# Fermion doubling and the Wilson term: limits and scaling

## 1. The operator and its dimensionless groups

I start with one Dirac field on an infinite hypercubic Euclidean lattice of spacing $a$ in an even number $d$ of dimensions, and I set $\hbar=c=1$ until Section 6. The matrices $\gamma_\nu$ are Hermitian, with $\{\gamma_\nu,\gamma_\lambda\}=2\delta_{\nu\lambda}$. The chirality matrix $\gamma_5$ is Hermitian, squares to one and anticommutes with each $\gamma_\nu$.

I replace each derivative by the symmetric difference $[\psi(x+a\hat\nu)-\psi(x-a\hat\nu)]/2a$, which multiplies a plane wave $e^{ip\cdot x}$ by $i\sin(p_\nu a)/a$. The Wilson term is $-ra/2$ times the nearest-neighbour Laplacian, and this Laplacian multiplies the same wave by $-(2/a^2)\sum_\nu(1-\cos p_\nu a)$. With mass $m\ge0$ and Wilson parameter $r\ge0$, the Dirac operator $D$ is given by

$$aD=i\sum_\nu\gamma_\nu\sin k_\nu+M(k),\qquad M(k)=\mu+r\sum_\nu(1-\cos k_\nu),\tag{1}$$

where $k=pa$ and $\mu=ma$. Each $k_\nu$ has period $2\pi$. The anticommutation relations give the propagator

$$D^{-1}=a\,\frac{M-i\sum_\nu\gamma_\nu\sin k_\nu}{M^2+\sum_\nu\sin^2k_\nu}.\tag{2}$$

Since $D$ has the dimension of a mass, each energy derived from it is $1/a$ times a function of the pure numbers $k$, $\mu$ and $r$. The continuum limit at fixed $p$ and $m$ sends $k$ and $\mu$ to zero and leaves $r$ free:

$$D=i\gamma\cdot p+m+\frac{ra}{2}p^2-\frac{ia^2}{6}\sum_\nu\gamma_\nu p_\nu^3+O(a^3).$$

The Wilson term is a correction of order $a$, and the error of the symmetric difference is of order $a^2$. For $r\ll1$ and momentum along an axis, the two have equal magnitude at $pa=3r$, and the Wilson term is the larger below that point.

## 2. The limit r = 0: doubling

At $r=\mu=0$ the denominator of (2) vanishes when each $k_\nu$ is $0$ or $\pi$. The naive propagator therefore has $2^d$ poles, at points that I call corners. There are $\binom dn$ corners with $n$ components equal to $\pi$.

Near a corner I write $k=k_{\rm corner}+qa$. Then $\sin k_\nu\simeq\pm q_\nu a$, with the minus sign for the $n$ shifted components. The unitary matrix $S_\nu=i\gamma_\nu\gamma_5$ anticommutes with $\gamma_\nu$ and $\gamma_5$ and commutes with the other gamma matrices. Conjugating with one $S_\nu$ for each shifted component removes the minus signs and gives

$$D\to i\gamma\cdot q+m,\qquad \gamma_5\to(-1)^n\gamma_5.$$

Each corner is thus a Dirac field of mass $m$ and chirality $(-1)^n$. The number of corners is independent of $a$, so refining the lattice does not remove them.

I couple a U(1) gauge field through phases on the links and take it to vary slowly, so that it transfers momenta much smaller than $\pi/a$. It then leaves the corners distinct and sees the same charge in each. For one continuum field I write the gauge-invariant Adler–Bell–Jackiw identity as

$$\partial_\nu j_{5\nu}=2mP-2\mathcal A,\qquad P=\bar\psi\gamma_5\psi,\tag{3}$$

with constant phase factors absorbed in the axial current $j_{5\nu}$. The anomaly density $\mathcal A$ is of order $d/2$ in the field strength and independent of $m$. The lattice rotation generated by $\gamma_5$ acts on each corner with the sign $(-1)^n$, so the total anomaly is

$$\mathcal A\sum_{n=0}^d\binom dn(-1)^n=\mathcal A\,(1-1)^d=0.$$

In $d=4$ the sum reads $1-4+6-4+1$. The cancellation agrees with the symmetry of the lattice operator: at $m=r=0$ each hop carries a single $\gamma_\nu$, so $\{\gamma_5,D\}=0$ for any link phases.

## 3. One space dimension: periodicity fixes the count

I now take a chain with continuous time. The Hamiltonian is Hermitian, quadratic, translation invariant and number conserving, with finitely many orbitals per cell and hopping of finite range. Its ordered bands $E_j(k)$ are then continuous and periodic. I choose a reference energy $E_0$ at which each crossing is nondegenerate and has nonzero slope.

After one period $E_j(k)-E_0$ returns to its starting value, so upward and downward crossings alternate and are equal in number. An upward crossing has positive group velocity and is a right mover, and a downward crossing is a left mover. Hence

$$N_R=N_L,$$

which is the Nielsen–Ninomiya theorem in one space dimension.

A uniform electric field $\mathcal E$ acting on a charge $e$, with $e\mathcal E>0$, shifts momenta at the rate $\dot p=e\mathcal E$. There are $dp/2\pi$ states per unit length, so each right-moving branch gains particles at the rate $e\mathcal E/2\pi$ per unit length and each left-moving branch loses them at that rate. The equality $N_R=N_L$ makes the total change zero.

The chain version of (1), written with Pauli matrices, is

$$aH=\sigma_z\sin k+\sigma_x\left[\mu+r(1-\cos k)\right],\tag{4}$$

and $\sigma_z$ is the chirality. At $\mu=r=0$ the component $\sigma_z=+1$ is a band of its own, with a right mover at $k=0$ and a left mover at $k=\pi$. Its gain and loss cancel, as do those of the component $\sigma_z=-1$. The axial charge density $\rho_5$, the difference of the two densities, stays constant.

## 4. Turning on r: doubler masses and the anomaly

Each component equal to $\pi$ adds $2r$ to $M$. The mass parameter of a corner is therefore

$$m_n=m+\frac{2nr}{a}.\tag{5}$$

The corner $n=0$ keeps the mass $m$, and the others, the doublers, are lifted. The same term breaks chiral symmetry, because

$$\{\gamma_5,D\}=\frac{2M(k)}{a}\,\gamma_5,$$

which for $r>0$ is nonzero at each $k\ne0$ even when $m=0$.

If I let $r$ scale as $a^s$ with $s\ge0$, the splitting $2r/a$ scales as $a^{s-1}$. The doublers become infinitely heavy for $s<1$, keep finite extra masses for $s=1$, and become degenerate with the $n=0$ field for $s>1$.

### Crossover in the mass

The lattice axial identity has two sources, $2mP$ and a term from the Wilson operator. For $m>0$ and uniform field strength the divergence of the current has zero expectation value, so the Wilson source has the expectation value $-2m\langle P\rangle$. In the continuum the same argument applied to (3) gives $m\langle P\rangle=\mathcal A$. The lattice ratio $f=m\langle P\rangle/\mathcal A$ is thus the fraction of the anomaly that the Wilson term supplies.

I evaluate $f$ to lowest order in the field, in the limit $\mu,r\to0$ at fixed

$$\xi=\frac{\mu}{2r}=\frac{m}{m_1-m}.$$

All $am_n$ are then small, and I treat each corner as a continuum field that contributes $(-1)^n\mathcal A/m_n$ to $\langle P\rangle$. With (5),

$$f(\xi)=\sum_{n=0}^d\binom dn\frac{(-1)^n\,\xi}{\xi+n}=\prod_{n=1}^d\frac{n}{n+\xi}.$$

The sum equals the product because both vanish at infinity and have the same simple poles, with residue $(-1)^{n-1}n\binom dn$ at $\xi=-n$. In $d=4$ the two limits are

$$f=1-\frac{25}{12}\xi+O(\xi^2),\qquad f=\frac{24}{\xi^4}\left[1-\frac{10}{\xi}+O(\xi^{-2})\right].$$

Half of the anomaly is present at $\xi$ = 0.372. The limits do not commute: taking $m\to0$ first gives $f=1$, and taking $r\to0$ first gives $f=0$.

### Crossover in the field

For the chain (4) I set $m=0$, $r\ll1$ and $e\mathcal Ea^2\ll1$, and I start with the lower band full. I consider times long compared with the passage of a state through the gap at $k=\pi$ and short compared with the Bloch period.

States pass through $k=0$ with their $\sigma_z$ unchanged. At $k=\pi$ they meet an avoided crossing of width $2m_1$, and a state that stays in the lower band turns from $\sigma_z=-1$ to $\sigma_z=+1$. By the Landau–Zener formula this happens with probability $1-e^{-z}$, where $z=\pi m_1^2/e\mathcal E$. Each reversal adds 2 to the axial charge, so

$$\dot\rho_5=\frac{e\mathcal E}{\pi}\left(1-e^{-z}\right),\qquad z=\frac{4\pi r^2}{e\mathcal Ea^2}.$$

In weak fields, $z\gg1$, this is the rate $e\mathcal E/\pi$ of one right mover and one left mover, with a relative correction $-e^{-z}$. In strong fields the bracket becomes $z-z^2/2+\dots$, so the rate saturates at $m_1^2$, a fraction $z$ of $e\mathcal E/\pi$. The rate is half its weak-field form at $z=\ln2$.

## 5. Distortion of the remaining fermion

### Small and large μ

I put the spatial momentum to zero and continue $k_d=i\varepsilon$, so that $\varepsilon/a$ is the rest energy. On the branch through $\varepsilon=\mu=0$, the denominator of (2) vanishes when $\sinh\varepsilon+r(\cosh\varepsilon-1)=\mu$. This is a quadratic equation for $e^\varepsilon$, with the solution

$$\varepsilon=\ln\frac{\mu+r+\sqrt{1+2\mu r+\mu^2}}{1+r}.$$

Its expansions at fixed $r$ are

$$\varepsilon=\mu-\frac r2\mu^2+\left(\frac{r^2}{2}-\frac16\right)\mu^3+O(\mu^4),\qquad \varepsilon=\ln\frac{2\mu}{1+r}+\frac r\mu+O(\mu^{-2}).$$

The rest energy approaches $m$ for $\mu\ll\min(1,1/r)$, with the relative correction $-r\mu/2+(r^2/2-1/6)\mu^2+O(\mu^3)$. The logarithmic form holds for $\mu\gg\max(1,r)$. At $r=1$ the two boundaries meet at $\mu\sim1$, and $\varepsilon=\ln(1+\mu)$.

### Small and large r

For the massless chain, squaring (4) gives

$$(aE)^2=\sin^2k+r^2(1-\cos k)^2.$$

Near $k=0$ the upper band is

$$aE=|k|\left[1+\left(\frac{r^2}{8}-\frac16\right)k^2+O(k^4)\right].$$

The Wilson term adds in quadrature here, so the energy error is of order $a^2$. Its coefficient changes sign at $r=2/\sqrt3$.

Near the doubler, with $k=\pi+\kappa$,

$$(aE)^2=4r^2+(1-2r^2)\kappa^2+O(\kappa^4).$$

For $r<1/\sqrt2$ the doubler is a local minimum. Differentiating with respect to $\cos k$ locates the barrier between it and $k=0$ at $\cos k=-r^2/(1-r^2)$, with height $aE=(1-r^2)^{-1/2}$. The minimum merges with the barrier at $r=1/\sqrt2$, and for larger $r$ the point $k=\pi$ is the top of the band.

As $k$ runs from $0$ to the doubler at $\pi$, the upper band of the massless chain, plotted for five values of $r$, starts with the same unit slope in each case and ends at $aE=2r$. The second zero of the $r=0$ band is lifted to a local minimum behind a barrier for $r=1/4$ and $r=1/2$. The band flattens at the doubler for $r=1/\sqrt2$ and has a rounded maximum there for $r=1$.

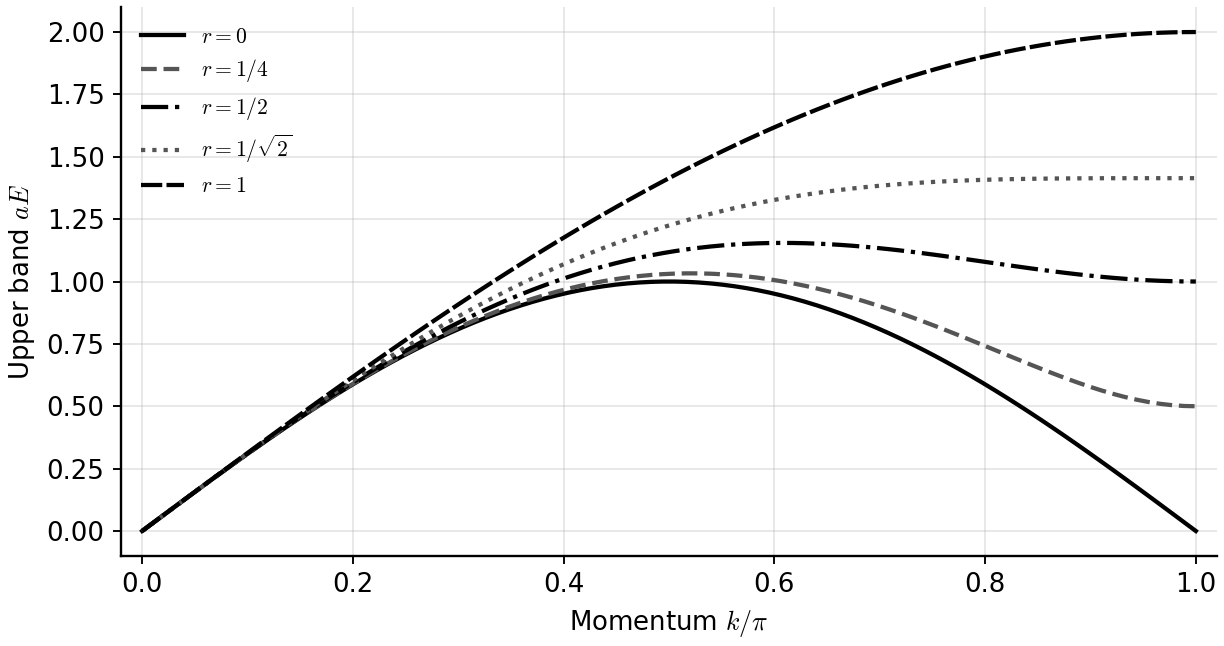

For $0<k<\pi$ the ratio of the Wilson term to the kinetic term is $r\tan(k/2)$. The two are equal at

$$k_\times=2\arctan\frac1r,\qquad aE_\times=\frac{2\sqrt2\,r}{1+r^2}.$$

- For $r\ll1$, $k_\times\simeq\pi-2r+2r^3/3$. The Wilson term dominates in a narrow interval around the doubler, and $E_\times$ tends to $\sqrt2\,m_1$.
- For $r\gg1$, $k_\times\simeq2/r-2/(3r^3)$. The dispersion turns from linear to $aE\simeq rk^2/2$ in the range $1/r\ll k\ll1$.

In both limits, a single species with linear dispersion is obtained for $E\ll E_\times$. This scale is unchanged under $r\to1/r$ and is largest at $r=1$, where it equals $\sqrt2/a$.

## 6. The valleys of a graphene model

I restore $\hbar$ and model graphene by noninteracting electrons on a honeycomb lattice, with one orbital per site and all counts made per spin. I assume a nearest-neighbour hopping $t$ = 3 eV and a bond length $b$ = 0.14 nm, so the numbers below belong to this model. From here on $a=\sqrt3\,b$ is the lattice constant and $\mathbf p$ is a wave vector.

With bond vectors $(0,b)$ and $(\pm a/2,-b/2)$, the Hamiltonian in the sublattice basis is

$$H=\begin{pmatrix}\Delta&-t\varphi\\-t\varphi^*&-\Delta\end{pmatrix}=\mathbf h\cdot\boldsymbol\sigma,\qquad \varphi=e^{ip_yb}+2e^{-ip_yb/2}\cos\frac{p_xa}{2}.$$

### Doubling at Δ = 0

At $\Delta=0$ the matrix $\sigma_z$ anticommutes with $H$, and this is the chiral symmetry of the model. The function $\varphi$ is a sum of three unit phasors, which vanishes when they are $2\pi/3$ apart. There are two cyclic orders, so there are two zeros in the zone. They lie at $\mathbf p=\tau(4\pi/3a,0)$, with $\tau=+1$ for the valley K and $\tau=-1$ for K′. At a small distance $\mathbf q$ from either,

$$H\simeq\hbar v\,(\tau q_x\sigma_x+q_y\sigma_y),\qquad v=\frac{3tb}{2\hbar}.$$

The vector $(h_x,h_y)$ winds $\tau$ times around the zero, and I take this winding as the chirality of the valley. Multiplying $\varphi$ by $e^{-ip_yb}$ makes it periodic on the reciprocal lattice without changing the windings. Opposite edges of a reciprocal cell then contribute opposite phase changes, so the windings have to sum to zero. K′ is thus the doubler that K requires.

To find the range of the cones I expand

$$|\varphi|^2=1+4\cos^2\frac{p_xa}{2}+4\cos\frac{p_xa}{2}\cos\frac{3p_yb}{2}$$

to third order in $q$. With $\theta$ the angle of $\mathbf q$ from the $x$ axis,

$$|E|=\hbar vq\left[1-\tau\,\frac{qb}{4}\cos3\theta+O(q^2b^2)\right].$$

The relative warping has the amplitude $|E|/6t$.

On the line $p_xa=\pi$ I find $|\varphi|=1$, and threefold symmetry supplies two more such lines that close a triangle around K. Along $p_y=0$, the path from K to the copy of K′ at $p_xa=8\pi/3$ has $|\varphi|\le1$, with equality at its midpoint. The valleys are therefore separate pockets for $|E|<t$ and join at $|E|=t$.

### A Wilson term for the honeycomb lattice

A constant $\Delta$ gives both valleys the same mass. To lift K′ and leave K in place I take

$$\Delta=m+w\,g(\mathbf p),\qquad g=1+\frac{2}{3\sqrt3}\sum_{j=1}^3\sin(\mathbf p\cdot\mathbf c_j),$$

with $\mathbf c_1=a(1,0)$ and $\mathbf c_{2,3}=a(-1/2,\pm\sqrt3/2)$. Here $m$ is an energy of either sign, and the strength $w\ge0$ has the assumed value 0.05 eV in the numerical results. In real space $\Delta$ is a staggered site energy $\pm(m+w)$ together with an imaginary second-neighbour hopping of magnitude $w/3\sqrt3$. It multiplies $\sigma_z$ and so breaks the chiral symmetry.

Each sine equals $-\tau\sqrt3/2$ at a valley, which gives $g\simeq q^2a^2/4$ near K and $g\simeq2-q^2a^2/4$ near K′. Matching $wq^2a^2/4$ to the Wilson form $\hbar v\,raq^2/2$ of Section 1 gives

$$r=\frac{w}{\sqrt3\,t},\qquad m_K=m,\qquad m_{K'}=m+2w=m+\frac{4r\hbar v}{a}.$$

At $m=0$ the spectrum near K′ is

$$E^2=4w^2+(1-4r^2)\,\hbar^2v^2q^2+O(q^3).$$

The doubler is a local minimum of the upper band for $r<1/2$ and a local maximum for $r>1/2$. For $r\gg1$ the cone at K turns quadratic at $qa\simeq2/r$, as in the chain.

When both masses are nonzero, I define the Chern number $C$ as the degree of the map $\mathbf p\mapsto\mathbf h/|\mathbf h|$ in the periodic basis, with orientation $(p_x,p_y)$. The north pole is reached at each valley of positive mass, with a Jacobian of sign $\tau$. Counting these points gives

$$C=\tfrac12\left(\operatorname{sgn}m_K-\operatorname{sgn}m_{K'}\right).$$

By the Thouless–Kohmoto–Nightingale–den Nijs formula, the full lower band at zero temperature has a Hall conductance of magnitude $|C|e^2/2\pi\hbar$. At $w=0$ the two valley terms cancel for either sign of $m$. For $-2w<m<0$ they add to $C=-1$, and for $m>0$ or $m<-2w$ they cancel again. The controlling variable is $m/2w$, the mass divided by the doubler splitting, as it was for $f(\xi)$.

### Thermal crossover

I set $m=0$, put the chemical potential at zero, and take $r\ll1$ and $k_BT\ll t$. Both valleys then have the Dirac density of states $E/2\pi\hbar^2v^2$ per unit area, starting at zero for K and at $2w$ for K′. With Fermi–Dirac occupation and $y=2w/k_BT$, the ratio of conduction electrons in K′ to those in K is

$$R(y)=\frac{12}{\pi^2}\int_y^\infty\frac{u\,du}{e^u+1}=\frac{12}{\pi^2}\left[y\ln(1+e^{-y})-\mathrm{Li}_2(-e^{-y})\right],$$

where $\mathrm{Li}_2$ is the dilogarithm. Expanding the occupation in $u$ for small $y$, and in $e^{-u}$ for large $y$, gives

$$R\simeq1-\frac{3y^2}{\pi^2}+\frac{y^3}{\pi^2},\qquad R\simeq\frac{12}{\pi^2}\left[(1+y)e^{-y}-\frac{1+2y}{4}e^{-2y}\right].$$

The crossover $R=1/2$ lies at $y$ = 1.89.

## 7. Numbers for the model

With the assumed $t$, $b$ and $w$, and with $m=0$, I obtain these scales.

| Quantity | Formula | Value |
|---|---|---|
| Lattice constant | $\sqrt3\,b$ | 0.242 nm |
| Dirac velocity | $3tb/2\hbar$ | 9.57 × 10⁵ m/s |
| Lattice energy scale | $\hbar v/a$ | 2.60 eV |
| Wilson parameter | $w/\sqrt3\,t$ | 0.00962 |
| Second-neighbour hopping | $w/3\sqrt3$ | 9.62 meV |
| Rest energy of K′ | $2w$ | 0.100 eV |
| Compton length of K′ | $\hbar v/2w$ | 6.30 nm |

The model lies in the small-$r$ regime, with K′ a local minimum. For $|E|<2w$ the cone at K is the single species present.

At the upper edge of this window $qa\simeq4r$. There the ratio of the Wilson term to the kinetic term at K is $raq/2\simeq2r^2$ = 1.85 × 10⁻⁴, and the warping amplitude is $r/\sqrt3$ = 0.00556. Both are below one percent, so the window closes through the appearance of the doubler while K is still conical to that accuracy. For small $r$ the width of the window and the warping at its edge grow linearly with $w$, and the relative chiral breaking at its edge grows as $w^2$.

At $T$ = 300 K I find $y$ = 3.87 and $R$ = 0.123. The population of K′ reaches half that of K at 613 K, a temperature proportional to $w$ and independent of $t$ and $b$ within the premises of the thermal calculation.